\section*{Response of the Korringa rate and the Knight shift to a change of conditions}

\subsection*{Question}

A model of a copper wiring metal has nuclei of spin $I$, which stand for $^{63}$Cu, and $z=1$ conduction electron per atom in a free-electron s band. Its assumed parameters are the Fermi energy $E_F=7$~eV and the nuclear gyromagnetic ratio $\gamma_n/2\pi=11.3$~MHz/T. In the reference state, at $T=300$~K and in a field $B=2$~T, the exercise prescribes $T_1T=1.27$~s\,K, where $T_1$ is the spin--lattice relaxation time. All numerical results belong to this model.

Derive $T_1$, the Knight shift $K$ and the relation between them. Then make each of the following changes separately. Predict the response of $K$, $T_1$ and $K^2T_1T$, first by reasoning and then by calculation.

\begin{enumerate}
\item[(a)] The temperature is halved at fixed volume, or the field is doubled.
\item[(b)] The nucleus is replaced by an isotope whose $\gamma_n$ is larger by $7$\,\%.
\item[(c)] The number of electrons per atom is raised by $10$\,\% at fixed volume and fixed contact field.
\item[(d)] A hydrostatic pressure $p=1$~GPa is applied.
\item[(e)] A gap is opened around the chemical potential.
\item[(f)] An exchange interaction between the electrons is switched on.
\end{enumerate}

\subsection*{Solution: the reference state}

\paragraph{Premises and conventions.}
SI units are used. The nuclear moment is $\gamma_n\hbar\mathbf I$ with $\gamma_n>0$, and the electron moment is $-\gamma_e\hbar\mathbf S$ with $\gamma_e=2\mu_B/\hbar$. The shift is defined by the resonance frequency $\omega=\gamma_n(1+K)B$. The electrons are independent, except in (f), and stay in thermal equilibrium. Each nucleus relaxes separately and has no quadrupole splitting. We take $\hbar\omega$ and $\mu_BB$ to be much smaller than $k_BT$ and keep the lowest non-vanishing order in both, and we take $k_BT\ll E_F$. In the reference state $\mu_BB/k_BT=0.00448$ and $k_BT/E_F=0.00369$.

The coupling of a nucleus at the origin to an electron is taken to be the Fermi contact interaction,
\begin{equation}
\mathcal H=\frac{2\mu_0}{3}\gamma_e\gamma_n\hbar^2\,\mathbf I\cdot\mathbf S\,\delta(\mathbf r).
\end{equation}
In a crystal of $N_a$ atoms the Bloch states are $u_{\mathbf k}(\mathbf r)e^{i\mathbf k\cdot\mathbf r}/\sqrt{N_a}$, with $u_{\mathbf k}$ normalised in the atomic volume $V$. We take $|u_{\mathbf k}(0)|^2=|u(0)|^2$ for all states near the Fermi surface. Between two such states the coupling is, up to a phase, $(A/N_a)\,\mathbf I\cdot\mathbf S$, with
\begin{equation}
A=2\gamma_n\hbar B_{\rm hf},\qquad B_{\rm hf}=\frac{2\mu_0}{3}\mu_B|u(0)|^2 .
\label{eq:A}
\end{equation}
Here $B_{\rm hf}$ is the contact field per Bohr magneton of moment per atom. The density of states $N(E)$ is counted per atom and per spin direction. With the Fermi function $f$, the average over the thermal window is
\begin{equation}
\langle g\rangle=\int g(E)\left(-\frac{\partial f}{\partial E}\right)dE,\qquad \langle 1\rangle=1 .
\end{equation}

\paragraph{Shift.}
The electron Zeeman energy $2\mu_BBS_z$ moves the two spin bands by $\pm\mu_BB$. The mean spin per atom becomes $\bar S_z=-\mu_BB\langle N\rangle$. Equating $AI_z\bar S_z$ to $-\gamma_n\hbar KBI_z$ gives
\begin{equation}
K=2\mu_BB_{\rm hf}\langle N\rangle .
\label{eq:K}
\end{equation}

\paragraph{Rate.}
The part $\tfrac12(I_+S_-+I_-S_+)$ of $\mathbf I\cdot\mathbf S$ changes the nuclear quantum number $m$ by one and flips an electron spin the opposite way. At lowest order in $\hbar\omega/k_BT$ the initial and final electron energies are equal. The golden rule, summed over occupied initial and empty final states, gives
\begin{equation}
W_{m\to m\pm1}=\frac{2\pi}{\hbar}\left(\frac{A}{2N_a}\right)^2\bigl[I(I+1)-m(m\pm1)\bigr]\,N_a^2\int N(E)^2f(1-f)\,dE .
\end{equation}
Since $f(1-f)=-k_BT\,\partial f/\partial E$, this is
\begin{equation}
W_{m\to m\pm1}=w\bigl[I(I+1)-m(m\pm1)\bigr],\qquad w=\frac{\pi A^2}{2\hbar}\,k_BT\,\langle N^2\rangle .
\end{equation}
Let $\delta p_m$ be the departure of a population from equilibrium, and let $M=\sum_m m\,\delta p_m$. The master equation gives
\begin{equation}
\frac{dM}{dt}=\sum_m\delta p_m\,(W_{m\to m+1}-W_{m\to m-1})=-2wM .
\end{equation}
Thus $1/T_1=2w$ for any $I$, and with \eqref{eq:A}
\begin{equation}
\frac{1}{T_1T}=4\pi k_B\hbar\gamma_n^2B_{\rm hf}^2\langle N^2\rangle .
\label{eq:rate}
\end{equation}

\paragraph{Korringa relation.}
The contact field cancels between \eqref{eq:K} and \eqref{eq:rate}:
\begin{equation}
\mathcal R\equiv\frac{K^2T_1T}{S_0}=\frac{\langle N\rangle^2}{\langle N^2\rangle},\qquad
S_0=\frac{\hbar}{4\pi k_B}\left(\frac{\gamma_e}{\gamma_n}\right)^2 .
\label{eq:R}
\end{equation}
If $N(E)$ is replaced across the thermal window by its Fermi-level value $N_F$, these results become
\begin{equation}
K=2\mu_BN_FB_{\rm hf},\qquad
\frac{1}{T_1T}=4\pi k_B\hbar\gamma_n^2(N_FB_{\rm hf})^2,\qquad
K^2T_1T=S_0 .
\label{eq:kor}
\end{equation}

\paragraph{Reference values.}
For free electrons the number of states below $E$ grows as $E^{3/2}$, so that
\begin{equation}
N_F=\frac{3z}{4E_F},\qquad E_F=\frac{\hbar^2}{2m_e}\left(\frac{3\pi^2z}{V}\right)^{2/3},\qquad N_F\propto z^{1/3}V^{2/3}.
\label{eq:N}
\end{equation}
The model has $N_F=0.107$~eV$^{-1}$ and $S_0=3.73 \times 10^{-6}$~s\,K. The prescribed $T_1T$ then fixes $T_1=4.23$~ms, $B_{\rm hf}=138$~T and $K=0.171$\,\%.

\subsection*{(a) Temperature and field}

\paragraph{Reasoning.}
A flip-flop needs an occupied and an empty state at the same energy. Such pairs lie in a window of width proportional to $k_BT$, so halving $T$ halves the rate. The shift comes from the electrons in the same window, but each is polarised in proportion to $1/T$, and the two factors cancel. The field changes neither the window nor the matrix element, and the electron polarisation is linear in $B$. Both $K$ and $T_1$ should therefore be independent of the field.

\paragraph{Calculation.}
By \eqref{eq:kor}, halving $T$ doubles $T_1$ to $8.47$~ms and leaves $K$ and $K^2T_1T$ unchanged. Doubling $B$ leaves all three unchanged, while the frequency displacement $K\gamma_nB/2\pi$ grows from $38.7$ to $77.5$~kHz.

The error of replacing $N(E)$ by $N_F$ follows from the Sommerfeld expansion, $\langle g\rangle=g(\mu)+(\pi^2/6)(k_BT)^2g''(\mu)$. For $N\propto\sqrt E$ and fixed electron number, to second order in $k_BT/E_F$,
\begin{equation}
\frac{\mu}{E_F}=\frac{\langle N\rangle}{N_F}=\frac{\langle N^2\rangle}{N_F^2}=1-\varepsilon,\qquad
\varepsilon=\frac{\pi^2}{12}\left(\frac{k_BT}{E_F}\right)^2 ,
\end{equation}
where $\mu$ is the chemical potential. In the reference state $\varepsilon=1.12 \times 10^{-5}$. Halving $T$ therefore raises both $K$ and $1/T_1T$ by the fraction $3\varepsilon/4=8.41 \times 10^{-6}$. This correction is dropped in the remaining parts.

\subsection*{(b) Another isotope}

\paragraph{Reasoning.}
The electronic quantities $N_F$ and $B_{\rm hf}$ are held fixed. The shift is a ratio of two fields at the nucleus and does not contain the nuclear moment. The flip-flop amplitude is proportional to $\gamma_n$, and the rate to its square. To first order $T_1$ should fall by twice the fractional increase of $\gamma_n$, that is by $14$\,\%.

\paragraph{Calculation.}
With primes marking the changed state,
\begin{equation}
\frac{K'}{K}=1,\qquad \frac{T_1'}{T_1}=\frac{S_0'}{S_0}=\left(\frac{\gamma_n}{\gamma_n'}\right)^2=0.873 .
\end{equation}
The relaxation time falls by $12.7$\,\%, to $3.70$~ms. The product $K^2T_1T$ falls by the same factor as $S_0$, so $\mathcal R$ stays at 1. A different nuclear spin would not alter this result, because $I$ has dropped out of \eqref{eq:rate}.

\subsection*{(c) More electrons per atom}

\paragraph{Reasoning.}
Added electrons raise the Fermi level into a region of larger density of states. The shift contains $N_F$ once. The rate contains it twice, for the initial and for the final state. Since $N_F\propto z^{1/3}$, the first-order estimate is a rise of $K$ by $3.3$\,\% and a fall of $T_1$ by $6.7$\,\%.

\paragraph{Calculation.}
Equations \eqref{eq:kor} and \eqref{eq:N} give
\begin{equation}
\frac{K'}{K}=\left(\frac{z'}{z}\right)^{1/3}=1.032,\qquad
\frac{T_1'}{T_1}=\left(\frac{z'}{z}\right)^{-2/3}=0.938 .
\end{equation}
Hence $K'=0.177$\,\% and $T_1'T=1.19$~s\,K. The two changes cancel in $K^2T_1T$.

\subsection*{(d) Pressure}

\paragraph{Reasoning.}
Two effects compete. Compression raises $E_F$ and so lowers the density of states per atom. It also confines the normalised function $u$ to a smaller cell, which can raise the contact field. The sign of the response is undetermined until the volume dependence of $|u(0)|^2$ is specified.

We assume $B_{\rm hf}\propto V^{-s}$ and compare two models. For $s=1$, the density at the nucleus is a fixed multiple of the mean density $1/V$. The contact field then outweighs the factor $V^{2/3}$ in $N_F$, and pressure should raise $K$ and shorten $T_1$. For $s=0$, the density at the nucleus is fixed, and both signs should reverse.

\paragraph{Calculation.}
In linear elasticity a cubic crystal under hydrostatic pressure has the strain $-p/(C_{11}+2C_{12})$ along each axis. We use the compiled room-temperature values for copper, $C_{11}=168.3$~GPa and $C_{12}=121.2$~GPa (listed by Blaschke), which give
\begin{equation}
\frac{\delta V}{V}=-\frac{3p}{C_{11}+2C_{12}}=-0.730\,\% .
\end{equation}
Since $N_FB_{\rm hf}\propto V^{2/3-s}$, to first order in the strain and at fixed $T$,
\begin{equation}
\frac{\delta K}{K}=\left(\frac23-s\right)\frac{\delta V}{V},\qquad
\frac{\delta T_1}{T_1}=-2\,\frac{\delta K}{K} .
\end{equation}
For $s=1$ the shift changes by $+0.243$\,\% of its value and $T_1$ by $-0.487$\,\%. For $s=0$ the changes are $-0.487$\,\% and $+0.974$\,\%. The response vanishes at $s=2/3$. The product $K^2T_1T$ is unchanged for every $s$, so the pressure dependence of $K$ or of $T_1$ determines $s$, whereas that of the product does not.

\subsection*{(e) A gap}

We assume $N(E)=0$ for $|E-\mu|<\Delta$ and $N(E)=N_F$ outside, with unchanged matrix elements and with $\mu$ held at the centre of the gap. The assumed half-width is $\Delta=50$~meV, so that $\Delta/k_BT=1.93$.

\paragraph{Reasoning.}
The gap removes the centre of the thermal window, so the shift and the rate both fall. The two remaining tails carry a weight of roughly $2e^{-\Delta/k_BT}=0.29$. The rate acquires this factor once, not twice: the final state has the energy of the initial state, and lies outside the gap whenever the initial state does. The square of the shift acquires it twice. The product $K^2T_1T$ should therefore drop below $S_0$.

\paragraph{Calculation.}
The weight of the window outside the gap is
\begin{equation}
\phi=2\int_{\mu+\Delta}^{\infty}\left(-\frac{\partial f}{\partial E}\right)dE=\frac{2}{e^{\Delta/k_BT}+1}=0.253 .
\end{equation}
Then $\langle N\rangle=\phi N_F$ and $\langle N^2\rangle=\phi N_F^2$, and \eqref{eq:K}, \eqref{eq:rate} and \eqref{eq:R} give
\begin{equation}
\frac{K'}{K}=\phi,\qquad \frac{T_1'}{T_1}=\frac1\phi,\qquad \mathcal R=\phi .
\end{equation}
The shift falls to $0.0433$\,\% and $T_1$ rises to $16.8$~ms. Because $\phi$ depends on temperature, $T_1T$ is no longer constant. Halving $T$ now multiplies $T_1$ by $2\phi(T)/\phi(T/2)=12.3$, in place of the factor 2 found in (a).

\subsection*{(f) Exchange}

We assume a contact repulsion between the electrons, treated in the static random-phase approximation, with Stoner parameter $0<\alpha<1$ and the assumed value $\alpha=0.3$. The quantities $N_F$ and $B_{\rm hf}$ are held fixed. In this approximation a spin-dependent potential $v$ of wave number $q$ polarises the electrons, and the polarisation adds an exchange potential: $v_{\rm tot}=v+\alpha Fv_{\rm tot}$. Hence $v_{\rm tot}=v/(1-\alpha F)$. With $x=q/2k_F$, where $k_F$ is the Fermi wave number, the Lindhard function for $0<x<1$ is
\begin{equation}
F(x)=\frac12+\frac{1-x^2}{4x}\ln\frac{1+x}{1-x}=1-\sum_{n=1}^{\infty}\frac{x^{2n}}{4n^2-1} .
\end{equation}
The series shows that $F$ falls monotonically from 1 at $x=0$ to $1/2$ at $x=1$.

\paragraph{Reasoning.}
The applied field is uniform, so the shift receives the largest enhancement, $1/(1-\alpha)$. The nucleus is a point scatterer and transfers every wave number from 0 to $2k_F$. Its flip-flop amplitudes are enhanced by factors between $1/(1-\alpha/2)$ and $1/(1-\alpha)$. The rate must therefore grow by a factor between $1.38$ and $2.04$. The upper bound is the factor by which $K^2$ grows, so $K^2T_1T$ must rise above $S_0$.

\paragraph{Calculation.}
Scattering through an angle $\theta$ on the Fermi sphere has $x=\sin(\theta/2)$. The isotropic weight of the final states is $\tfrac12\sin\theta\,d\theta=2x\,dx$. Averaging the squared amplitude gives
\begin{equation}
\eta\equiv\frac{T_1}{T_1'}=\int_0^1\frac{2x\,dx}{[1-\alpha F(x)]^2},\qquad
\frac{K'}{K}=\frac1{1-\alpha},\qquad
\mathcal R=\frac{1}{(1-\alpha)^2\eta} .
\end{equation}
Since $\int_0^1 2xF\,dx=(1+2\ln2)/3$, the initial response is
\begin{equation}
\mathcal R=1+\tfrac43(1-\ln2)\,\alpha+O(\alpha^2),
\end{equation}
and the linear term gives the estimate $\mathcal R\approx1.12$. Numerical integration gives $\eta=1.74$, inside the predicted bounds, and $\mathcal R=1.17$. The shift rises to $0.245$\,\% and $T_1$ falls to $2.43$~ms.

The Stoner parameter $\alpha$ is varied in the figure at fixed $N_F$ and $B_{\rm hf}$, with the assumed value $\alpha=0.3$ marked. The rate enhancement $\eta$ stays between its bounds $1/(1-\alpha/2)^2$ and $1/(1-\alpha)^2$, the upper of which is the enhancement of $K^2$. The ratio $\mathcal R$ of that upper bound to $\eta$ therefore exceeds 1, and it rises increasingly above the linear estimate as $\alpha$ grows.

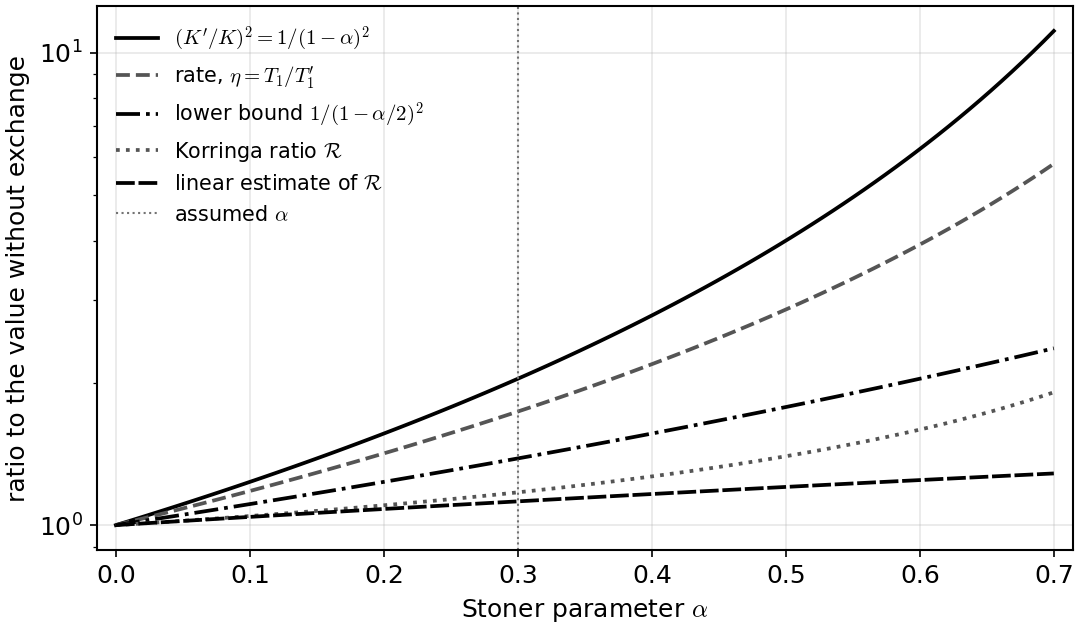

\subsection*{Collected results}

In each row $\mathcal R$ is formed with the $S_0$ of the nucleus concerned.

\begin{center}
\begin{tabular}{lccc}
\hline
Change & $K'/K$ & $T_1'/T_1$ & $\mathcal R$\\
\hline
(a) temperature halved & 1 & 2 & 1\\
(a) field doubled & 1 & 1 & 1\\
(b) larger $\gamma_n$ & 1 & $0.873$ & 1\\
(c) more electrons & $1.032$ & $0.938$ & 1\\
(d) pressure, $s=1$ & $1.0024$ & $0.9951$ & 1\\
(d) pressure, $s=0$ & $0.9951$ & $1.0097$ & 1\\
(e) gap & $0.253$ & $3.96$ & $0.253$\\
(f) exchange & $1.43$ & $0.575$ & $1.17$\\
\hline
\end{tabular}
\end{center}

A change that acts through the product $N_FB_{\rm hf}$, as in (c) and (d), moves $K$ and $T_1$ in opposite directions and leaves $\mathcal R=1$. Structure of $N(E)$ within the thermal window lowers $\mathcal R$, because $\langle N^2\rangle-\langle N\rangle^2=\langle(N-\langle N\rangle)^2\rangle\ge0$ in \eqref{eq:R}. For independent electrons with a constant contact coupling, no density of states can therefore produce the value $\mathcal R>1$ obtained with exchange in (f).